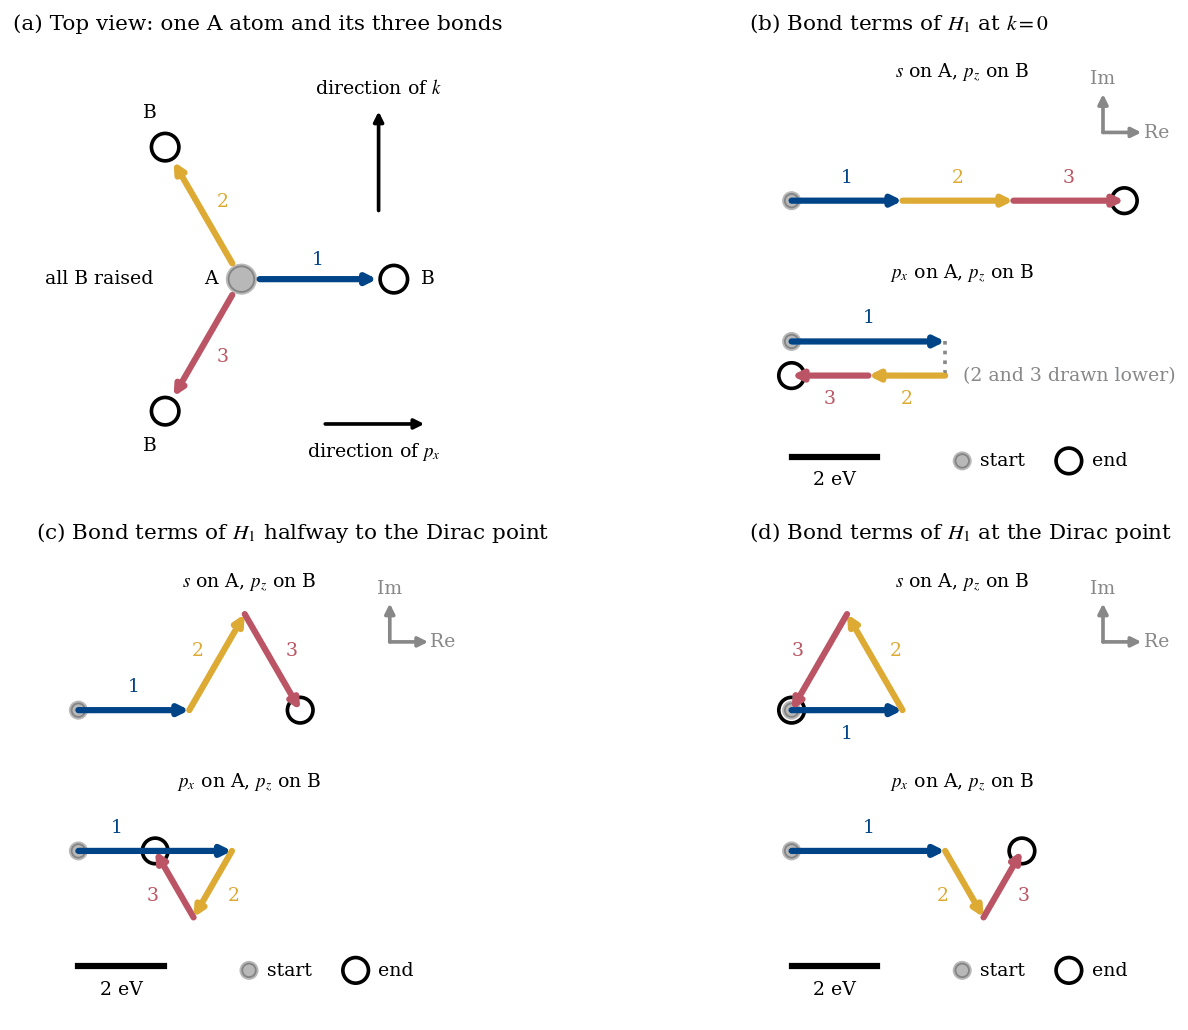

A flat honeycomb layer has atoms A and B in each cell. Raise all B atoms by $x$ bond lengths, and the energy per cell changes by $\tfrac12Kx^2$; negative $K$ means that the layer buckles. A nearest-neighbour tight-binding model, with rounded parameters in the range used for silicon, splits the stiffness into $K=K_0-S$:

- $K_0$ is the cost of tilting the bonds with the electronic states held fixed.
- $S$ is the energy recovered when the tilt mixes filled and empty states. It sums squared matrix elements of $H_1=\partial H/\partial x$, each divided by its energy gap.

The hoppings are $V_{sp}=2.6$ eV, $V_\sigma=2.6$ eV and $V_\pi=-1.0$ eV, with $W=V_\sigma-V_\pi$. The coloured arrows in panels (b)–(d) are the three bonds' contributions to an element of $H_1$, including their Bloch phases. The element itself runs from the grey dot to the open ring.

On a 20 × 20 mesh of $k$ points, raising $V_\sigma$ by 10% moves $K$ from −7.5 to −10.6 eV. Someone now repeats the test with $k=0$ as the only point. There $K_0=24W$, and the gaps between $s$ and $p_z$ levels are 3.6 and 15.6 eV, neither of which depends on $V_\sigma$. All other parameters stay fixed, and the flat layer is kept free of stress.

**What does the single-point run report for the change in $K$?**

**A.** It falls by about 3 eV, as on the mesh, because the same hoppings act at every $k$.

**B.** It does not change, because the $p_x$–$p_z$ contributions cancel and $V_\sigma$ drops out.

**C.** It rises by about 6 eV, because $K_0$ grows while $S$ stays fixed.

**D.** It falls by about 11 eV, because the arrows in the upper diagram lengthen by 10% and $S$ grows by 21%.

---

**Answer: C.**

Start with the lower diagram of panel (b). Its arrows scale with $W$, so raising $V_\sigma$ lengthens all three by the same factor. The ring nevertheless stays where it is, relative to the dot. The $p_y$ element also vanishes: in panel (a), bond 1 has no component along $y$, and those of bonds 2 and 3 are opposite. At $k=0$, then, $W$ cannot enter $S$ through the $p$–$p_z$ coupling, however large it is.

What remains is the upper diagram. Measure its dot-to-ring distance against the 2 eV bar and call it $M$. This element connects filled $p_z$ to empty $s$, and filled $s$ to empty $p_z$, giving

$$S(k=0)=4M^2\left(\frac{1}{3.6\ \text{eV}}+\frac{1}{15.6\ \text{eV}}\right).$$

Your reading should give roughly 83 eV. Nothing in this expression contains $V_\sigma$. Meanwhile $W$ rises from 3.60 to 3.86 eV, so $K_0$ increases by $24\times0.26\approx6.2$ eV, and $K$ increases by the same amount.

**Why A fails.** The hoppings are the same at every $k$, but their phases are not. Follow the lower diagram from (b) through (c) to (d): the ring moves away from the dot as arrows 2 and 3 turn. Wherever the two are separated, a larger $W$ strengthens the coupling. With $W$ up by 7.2%, the separation grows by 7.2% and its square by 15%. The mesh includes this route into $S$; the single point removes it. Gaps and wavefunctions also respond to $V_\sigma$ away from $k=0$, so these diagrams alone do not fix the size of the mesh result. They do show which contribution the single-point run has lost.

**Why B fails.** Cancellation in $H_1$ does not imply cancellation in $K_0$. The $p_x$–$p_z$ terms carry the bond's $x$ component once, and the three components add to $1-\tfrac12-\tfrac12=0$. The second-order tilt terms between $p_x$ orbitals carry it twice, and those add to $1+\tfrac14+\tfrac14=\tfrac32$. Squaring removes the signs on which the cancellation depends. The loss of $\pi$ bonding on tilting also adds a term in $W$. So $V_\sigma$ remains in $K_0$ even where it has vanished from $S$.

**Why D fails.** Each upper arrow is 2.6 eV long, which is also the value of $V_\sigma$, but the length is set by $V_{sp}$. An $s$ orbital has no axis, so its hopping to $p_z$ is $V_{sp}$ times the vertical direction cosine of the bond, and the derivative with respect to $x$ is $V_{sp}$. Raising $V_{sp}$ by 10% would indeed increase this $S$ by 21%. The run changes the other parameter.

**What the $k$ setting does.** Choosing $k$ points also chooses which hoppings can act through $H_1$. At the Dirac point the roles are exchanged: in panel (d) it is the $s$–$p_z$ path that closes, for any value of $V_{sp}$. A run at $k=0$ alone gives $K=86.4-83.2=+3.2$ eV, a stable flat layer, and the wrong sign for the response to $V_\sigma$. On the mesh the layer buckles, and refining it from 20 × 20 to 40 × 40 moves $K$ by only 0.001 eV. A useful convergence test therefore follows the response to a parameter as well as the value of $K$.